\section*{Condensation energy of the BCS ground state at $T=0$}

\textbf{Problem.} For the pairing model defined below, find the difference $U_s-U_n$ between the energy densities of the superconducting and the normal state at $T=0$:
(a) by minimising the energy of a paired trial state;
(b) without a trial state, from the equations of motion and an integration over the coupling constant.
(c) Take the weak-coupling limit, relate the result to the critical field, and evaluate it for a model metal.
(d) State what each route assumes.

\subsection*{Model and conventions}

Electrons occupy a volume $\Omega$. Their one-particle energies $\xi_k=\xi_{-k}$ are measured from the chemical potential $\mu$. An attraction of constant strength $V>0$, of dimension energy times volume, acts between pairs $(k\uparrow,-k\downarrow)$ in the shell $|\xi_k|<W$, where $W\equiv\hbar\omega_D$ is the cutoff energy. With a prime marking sums and products over this shell,
\begin{equation}
K=H-\mu N=\sum_{k\sigma}\xi_k\,c^\dagger_{k\sigma}c_{k\sigma}-\frac{V}{\Omega}\,P^\dagger P,
\qquad
P={\sum_k}'c_{-k\downarrow}c_{k\uparrow}.
\label{eq:K}
\end{equation}
The density of states $N_0$ is counted per unit volume and \emph{for one spin direction}, and is taken to be constant across the shell. In the limit $\Omega\to\infty$,
\begin{equation}
\frac{1}{\Omega}{\sum_k}'f(\xi_k)\;\to\;N_0\int_{-W}^{W}f(\xi)\,d\xi,
\qquad \lambda\equiv N_0V .
\label{eq:sum}
\end{equation}
We write $U=\langle K\rangle/\Omega$. For two states with the same mean number of electrons, the difference in $U$ equals the difference in internal energy density. The normal state is the filled Fermi sea. Magnetic quantities are in SI units.

\subsection*{(a) First route: minimising the energy of a trial state}

\textbf{Step 1. The trial state.} Let $|\mathrm{core}\rangle$ have all levels below the shell filled and all other levels empty. Take
\begin{equation}
|\Phi\rangle={\prod_k}'\left(u_k+v_k\,c^\dagger_{k\uparrow}c^\dagger_{-k\downarrow}\right)|\mathrm{core}\rangle,
\qquad
u_k=\cos\frac{\theta_k}{2},\quad v_k=\sin\frac{\theta_k}{2},
\label{eq:trial}
\end{equation}
with $0\le\theta_k\le\pi$. This state is normalised. Complex phases of the $v_k$ would leave the occupations unchanged and could not increase $|\sum' u_kv_k|$, so they could not lower the energy.

\textbf{Step 2. Its energy.} Pair level $k$ holds on average $2v_k^2=1-\cos\theta_k$ electrons, and $\langle c_{-k\downarrow}c_{k\uparrow}\rangle=u_kv_k=\tfrac12\sin\theta_k$. In $P^\dagger P$, a term with $k\ne k'$ has the mean value $u_kv_ku_{k'}v_{k'}$, and a term with $k=k'$ has the mean value $v_k^2=u_k^2v_k^2+v_k^4$. Hence
\begin{equation}
\langle P^\dagger P\rangle=\Big({\sum_k}'u_kv_k\Big)^2+{\sum_k}'v_k^4 .
\label{eq:PP}
\end{equation}
The last sum is at most $2N_0W\Omega$, the number of wave vectors in the shell. Its contribution to $U$ is therefore at most $2\lambda W/\Omega$ in magnitude and vanishes as $\Omega\to\infty$.

The Fermi sea is the member of the family with $\theta_k=\pi$ for $\xi_k<0$ and $\theta_k=0$ for $\xi_k>0$. It has $u_kv_k=0$, so its interaction energy density vanishes, and its pair level $k$ contributes the kinetic energy $\xi_k-|\xi_k|$. Levels outside the shell are the same in both states and cancel in the difference:
\begin{equation}
U[\theta]-U_n=\frac{1}{\Omega}{\sum_k}'\big(|\xi_k|-\xi_k\cos\theta_k\big)-\frac{\Delta^2}{V},
\qquad
\Delta\equiv\frac{V}{2\Omega}{\sum_k}'\sin\theta_k .
\label{eq:functional}
\end{equation}

\textbf{Step 3. Minimisation.} Since $\partial\Delta/\partial\theta_k=(V/2\Omega)\cos\theta_k$,
\begin{equation}
\Omega\,\frac{\partial U}{\partial\theta_k}=\xi_k\sin\theta_k-\Delta\cos\theta_k .
\label{eq:stationary}
\end{equation}
If $\Delta=0$, Eq.~\eqref{eq:functional} is a sum of non-negative terms and nothing is gained over the Fermi sea. If $\Delta>0$, the derivative \eqref{eq:stationary} is negative at $\theta_k=0$ and positive at $\theta_k=\pi$, so a minimum lies inside the interval, where the derivative vanishes:
\begin{equation}
\sin\theta_k=\frac{\Delta}{E_k},\qquad
\cos\theta_k=\frac{\xi_k}{E_k},\qquad
E_k=\sqrt{\xi_k^2+\Delta^2}.
\label{eq:angles}
\end{equation}
Inserting this into the definition of $\Delta$ and dividing by $\Delta$ gives the gap equation and its single positive solution,
\begin{equation}
1=\lambda\int_0^W\frac{d\xi}{\sqrt{\xi^2+\Delta^2}}=\lambda\,\mathrm{arsinh}\frac{W}{\Delta},
\qquad
\Delta=\frac{W}{\sinh(1/\lambda)} .
\label{eq:gap}
\end{equation}
The occupation of a pair level differs from that in the Fermi sea by $\mathrm{sgn}\,\xi-\xi/E$. This is odd in $\xi$ and integrates to zero over the shell, so both states have the same mean number of electrons.

\textbf{Step 4. Kinetic and potential parts.} The potential part of Eq.~\eqref{eq:functional} is
\begin{equation}
\delta U_{\mathrm{pot}}=-\frac{\Delta^2}{V}.
\label{eq:pot}
\end{equation}
For the kinetic part we need
\begin{equation}
\int_0^W\frac{\xi^2\,d\xi}{\sqrt{\xi^2+\Delta^2}}
=\frac12\left[W\sqrt{W^2+\Delta^2}-\Delta^2\,\mathrm{arsinh}\frac{W}{\Delta}\right],
\end{equation}
which is verified by differentiating with respect to $W$. The kinetic integrand is even in $\xi$, so
\begin{equation}
\begin{aligned}
\delta U_{\mathrm{kin}}&=2N_0\int_0^W\left(\xi-\frac{\xi^2}{E}\right)d\xi\\
&=N_0W\left[W-\sqrt{W^2+\Delta^2}\right]+N_0\Delta^2\,\mathrm{arsinh}\frac{W}{\Delta}\\
&=N_0W\left[W-\sqrt{W^2+\Delta^2}\right]+\frac{\Delta^2}{V}.
\end{aligned}
\label{eq:kin}
\end{equation}
The last line uses the gap equation \eqref{eq:gap}. The integrand in the first line is positive, so the kinetic part is a cost.

\textbf{Step 5. The sum.} The terms $\pm\Delta^2/V$ of Eqs.~\eqref{eq:pot} and \eqref{eq:kin} cancel. By Eq.~\eqref{eq:gap}, $\sqrt{W^2+\Delta^2}=W\coth(1/\lambda)$, and $\coth x-1=2/(e^{2x}-1)$. Restoring $W=\hbar\omega_D$,
\begin{equation}
\boxed{\;U_s-U_n=N_0\hbar\omega_D\left[\hbar\omega_D-\sqrt{(\hbar\omega_D)^2+\Delta^2}\right]
=-\frac{2N_0(\hbar\omega_D)^2}{e^{2/N_0V}-1}\;}
\label{eq:result}
\end{equation}
This is negative for every $V>0$. The solution \eqref{eq:angles} is thus the minimum within the trial family, and the Fermi sea is unstable against pairing however weak the attraction is.

\subsection*{(b) Second route: equations of motion and coupling-constant integration}

Replace $V$ in Eq.~\eqref{eq:K} by a variable coupling $g$, with $0<g\le V$, at fixed $\mu$, $N_0$ and $W$. Let $U(g)$ be the ground-state energy density. No result of part (a) is used.

\textbf{Step 1. The derivative of the energy.} For a normalised eigenstate that depends differentiably on $g$, the Hellmann--Feynman theorem gives
\begin{equation}
\frac{dU}{dg}=\frac{1}{\Omega}\left\langle\frac{\partial K}{\partial g}\right\rangle
=-\frac{\langle P^\dagger P\rangle}{\Omega^2}.
\label{eq:HF}
\end{equation}
We now make the mean-field premise: as $\Omega\to\infty$, the ground state can be chosen with a definite pair phase, and the operator $P/\Omega$ can be replaced by its mean value. Choosing the phase so that this value is real and non-negative,
\begin{equation}
\Delta_g\equiv\frac{g}{\Omega}\langle P\rangle,
\qquad
\frac{dU}{dg}=-\frac{\Delta_g^2}{g^2}.
\label{eq:slope}
\end{equation}

\textbf{Step 2. Equations of motion.} For $k$ in the shell, the anticommutation rules give
\begin{equation}
\begin{aligned}
{[c_{k\uparrow},K]}&=\xi_k\,c_{k\uparrow}-\frac{g}{\Omega}\,c^\dagger_{-k\downarrow}P,\\
{[c^\dagger_{-k\downarrow},K]}&=-\xi_k\,c^\dagger_{-k\downarrow}-\frac{g}{\Omega}\,P^\dagger c_{k\uparrow}.
\end{aligned}
\end{equation}
With $gP/\Omega$ replaced by $\Delta_g$, the Heisenberg equations generated by $K$ become linear:
\begin{equation}
i\hbar\frac{d\Psi}{dt}=M\Psi,\qquad
\Psi=\begin{pmatrix}c_{k\uparrow}\\ c^\dagger_{-k\downarrow}\end{pmatrix},\qquad
M=\begin{pmatrix}\xi_k&-\Delta_g\\ -\Delta_g&-\xi_k\end{pmatrix}.
\label{eq:motion}
\end{equation}
The matrix $M$ is traceless, and its square is $E^2$ times the unit matrix, with $E=\sqrt{\xi_k^2+\Delta_g^2}$. Its eigenvalues are therefore $\pm E$, and the solution is
\begin{equation}
\Psi(t)=\left(\Pi_+e^{-iEt/\hbar}+\Pi_-e^{iEt/\hbar}\right)\Psi(0),
\qquad
\Pi_\pm=\frac12\left(1\pm\frac{M}{E}\right),
\label{eq:evolution}
\end{equation}
where $\Pi_\pm$ are the projectors on the two eigenvectors.

\textbf{Step 3. The ground-state condition.} Define the correlation matrices
\begin{equation}
C_{ab}(t)=\langle\Psi_a(t)\Psi_b^\dagger(0)\rangle,\qquad
D_{ab}(t)=\langle\Psi_b^\dagger(0)\Psi_a(t)\rangle .
\end{equation}
Insert a complete set of eigenstates of $K$ between the two operators. Their excitation energies $\varepsilon_n$ above the ground state are non-negative, so $C$ is built from the factors $e^{-i\varepsilon_nt/\hbar}$ and $D$ from the factors $e^{+i\varepsilon_nt/\hbar}$. Comparison with Eq.~\eqref{eq:evolution} requires $\Pi_-C(0)=0$ and $\Pi_+D(0)=0$. The anticommutation rules give $C(0)+D(0)=1$. Therefore
\begin{equation}
C(0)=\Pi_+C(0)=\Pi_+\big[1-D(0)\big]=\Pi_+ .
\end{equation}
The off-diagonal element is $C_{12}(0)=\langle c_{k\uparrow}c_{-k\downarrow}\rangle=-\Delta_g/2E$. Exchanging the two operators, and reading off the diagonal elements as well,
\begin{equation}
\langle c_{-k\downarrow}c_{k\uparrow}\rangle=\frac{\Delta_g}{2E},
\qquad
\langle c^\dagger_{k\sigma}c_{k\sigma}\rangle=\frac12\left(1-\frac{\xi_k}{E}\right).
\label{eq:averages}
\end{equation}
The occupations at $\xi$ and $-\xi$ add to one, so the mean number of electrons does not change with $g$.

\textbf{Step 4. Self-consistency.} Summing the first of Eqs.~\eqref{eq:averages} over the shell must reproduce $\Delta_g$:
\begin{equation}
\Delta_g=gN_0\int_{-W}^{W}\frac{\Delta_g\,d\xi}{2\sqrt{\xi^2+\Delta_g^2}} .
\end{equation}
There are two branches. On the normal branch $\Delta_g=0$, so Eq.~\eqref{eq:slope} gives $U(g)=U(0)=U_n$. On the paired branch the equation reads $1=gN_0\,\mathrm{arsinh}(W/\Delta_g)$, that is,
\begin{equation}
\Delta_g=\frac{W}{\sinh(1/N_0g)} .
\label{eq:branch}
\end{equation}
As $g\to0$ this gap tends to zero and the occupations \eqref{eq:averages} tend to those of the Fermi sea. Both branches thus start from $U_n$. The paired branch has $dU/dg<0$ and is the lower one for every $g>0$.

\textbf{Step 5. Integration.} Integrate Eq.~\eqref{eq:slope} along the paired branch. With $s=1/N_0g$ one has $dg/g^2=-N_0\,ds$, and $s$ runs from $\infty$ to $1/\lambda$:
\begin{equation}
\begin{aligned}
U_s-U_n&=-\int_0^V\frac{\Delta_g^2}{g^2}\,dg
=-N_0W^2\int_{1/\lambda}^{\infty}\frac{ds}{\sinh^2s}\\
&=-N_0W^2\left[\coth\frac1\lambda-1\right]
=-\frac{2N_0W^2}{e^{2/\lambda}-1}.
\end{aligned}
\label{eq:resultB}
\end{equation}
This agrees with Eq.~\eqref{eq:result}, and $\Delta_g$ at $g=V$ equals the $\Delta$ of Eq.~\eqref{eq:gap}. Because $K$ is linear in the coupling, the potential part is $g\,dU/dg$ at $g=V$, which is $-\Delta^2/V$. Subtracting it from Eq.~\eqref{eq:resultB} recovers the kinetic part \eqref{eq:kin} without a sum over kinetic energies.

\subsection*{(c) Weak coupling, critical field and numbers}

\textbf{Weak coupling.} Substituting $W=\Delta\sinh(1/\lambda)$ into the result gives, for every $\lambda>0$,
\begin{equation}
U_s-U_n=-\frac12N_0\Delta^2\left(1-e^{-2/\lambda}\right).
\label{eq:factor}
\end{equation}
For $\lambda\ll1$ the bracket tends to one and $\Delta\simeq2We^{-1/\lambda}$, so that
\begin{equation}
U_s-U_n\simeq
\underbrace{\left(\frac{\Delta^2}{V}-\frac12N_0\Delta^2\right)}_{\text{kinetic cost}}
+\underbrace{\left(-\frac{\Delta^2}{V}\right)}_{\text{potential gain}}
=-\frac12N_0\Delta^2 .
\label{eq:weak}
\end{equation}
By Eq.~\eqref{eq:factor}, the term dropped is the fraction $e^{-2/\lambda}$ of the term kept. Since $\Delta^2/V=N_0\Delta^2/\lambda$, the share of the potential gain that remains after the kinetic cost is paid is
\begin{equation}
\frac{U_n-U_s}{\Delta^2/V}=\frac{\lambda}{2}\left(1-e^{-2/\lambda}\right).
\label{eq:share}
\end{equation}

\textbf{Critical field.} Take a long cylinder parallel to an applied field $B_a$. Assume that it expels the field from its whole volume up to a direct transition to the normal state, and that the normal state is non-magnetic. The superconductor then has the magnetisation $\mathcal{M}=-B_a/\mu_0$, and its Gibbs energy density rises by $-\int\mathcal{M}\,dB_a=B_a^2/2\mu_0$, while that of the normal state stays constant. At $T=0$ the entropy term is absent, and equality of the two Gibbs energies defines the thermodynamic critical field:
\begin{equation}
U_s-U_n=-\frac{B_c(0)^2}{2\mu_0}.
\label{eq:Bc}
\end{equation}
This relation does not require weak coupling. Combined with Eq.~\eqref{eq:weak}, it gives $\Delta\simeq B_c(0)/\sqrt{\mu_0N_0}$ for $\lambda\ll1$.

\textbf{Numbers.} Consider a model contact metal with three assumed parameters: $B_c(0)$ = 28 mT, $N_0$ = 15 eV$^{-1}$\,nm$^{-3}$ and $\hbar\omega_D$ = 10 meV. All values below belong to this model. Equation~\eqref{eq:Bc} gives a condensation energy density $U_n-U_s$ of 311.9 J\,m$^{-3}$. Solving Eqs.~\eqref{eq:result} and \eqref{eq:Bc} for the coupling gives
\begin{equation}
\lambda=\frac{2}{\ln\left[1+4\mu_0N_0W^2/B_c(0)^2\right]},
\end{equation}
so that $\lambda$ = 0.272. From Eq.~\eqref{eq:gap}, $\Delta$ = 0.5097 meV. The weak-coupling formula gives the smaller value 0.5095 meV, and the fraction $e^{-2/\lambda}$ dropped in Eq.~\eqref{eq:weak} is 0.065\,\%.

The potential gain $\Delta^2/V$ is 2291 J\,m$^{-3}$, and the kinetic cost \eqref{eq:kin} is 1979 J\,m$^{-3}$. Their difference is the condensation energy density, which by Eq.~\eqref{eq:share} is 13.6\,\% of the gain.

The potential gain and the kinetic cost both grow as $1/\lambda$ towards weak coupling when measured in units of $N_0\Delta^2$, while their difference $U_n-U_s$ levels off at $\tfrac12$. The figure shows these three energy densities against $\lambda$, with $\Delta$ taken from Eq.~\eqref{eq:gap} at each coupling, so that no other parameter enters. The model metal, at $\lambda$ = 0.272, lies on the plateau; at stronger coupling the condensation energy falls below $\tfrac12N_0\Delta^2$ by the factor $1-e^{-2/\lambda}$ of Eq.~\eqref{eq:factor}.

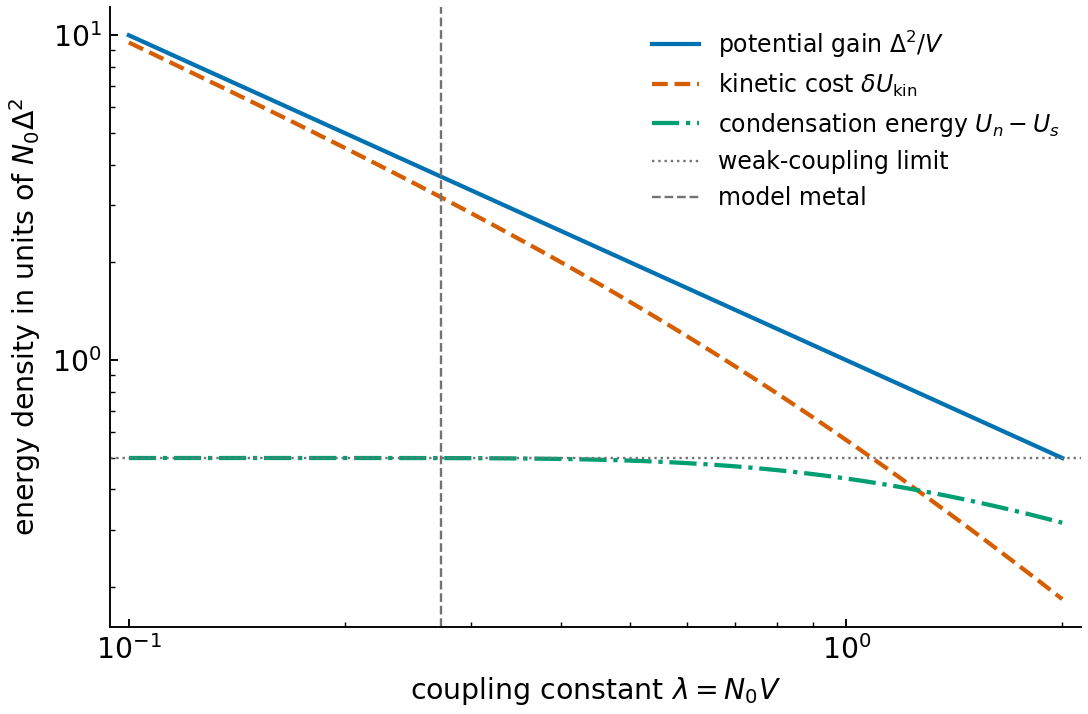

\subsection*{(d) What each route assumes}

\textbf{Both routes} assume $T=0$, the limit $\Omega\to\infty$, and the Hamiltonian \eqref{eq:K}: an instantaneous, constant attraction between opposite-spin pairs of zero total momentum, cut off at $|\xi|=\hbar\omega_D$. Both take $N_0$ constant in a shell symmetric about $\mu$, which makes the comparison at fixed $\mu$ also a comparison at fixed mean electron number. Neither needs $\lambda\ll1$ to reach Eq.~\eqref{eq:result}. That condition enters with Eq.~\eqref{eq:weak}, and the magnetic premises enter with Eq.~\eqref{eq:Bc}.

\textbf{The first route} assumes the product form \eqref{eq:trial} of the state, which is a superposition of different electron numbers. It works at the single coupling $V$ and needs no premise about weaker couplings. The factorisation of $\langle P^\dagger P\rangle$ is derived for this state, in Eq.~\eqref{eq:PP}. By the variational principle, Eq.~\eqref{eq:result} is an upper bound on the ground-state energy density of the model, measured from that of the Fermi sea. Identifying the bound with the ground-state value is the assumption of this route.

\textbf{The second route} assumes no form of the wave function. It assumes instead that $P/\Omega$ may be replaced by a number, both in the Hellmann--Feynman derivative \eqref{eq:HF} and in the equations of motion. It also assumes that the ground state follows one differentiable branch from $g\to0$ to $g=V$, with $\mu$, $N_0$ and $W$ held fixed. It invokes no variational inequality and so supplies no bound by itself. In return it identifies $E_k$ as an excitation energy through Eq.~\eqref{eq:evolution}, and hence $\Delta$ as the smallest energy of a fermionic excitation in the shell.

\textbf{The link between them} is that the minimising state of the first route obeys the factorisation assumed in the second, by Eq.~\eqref{eq:PP}, and has the same averages, by Eqs.~\eqref{eq:angles} and \eqref{eq:averages}. The two routes therefore assign the same value to $\langle K\rangle/\Omega$.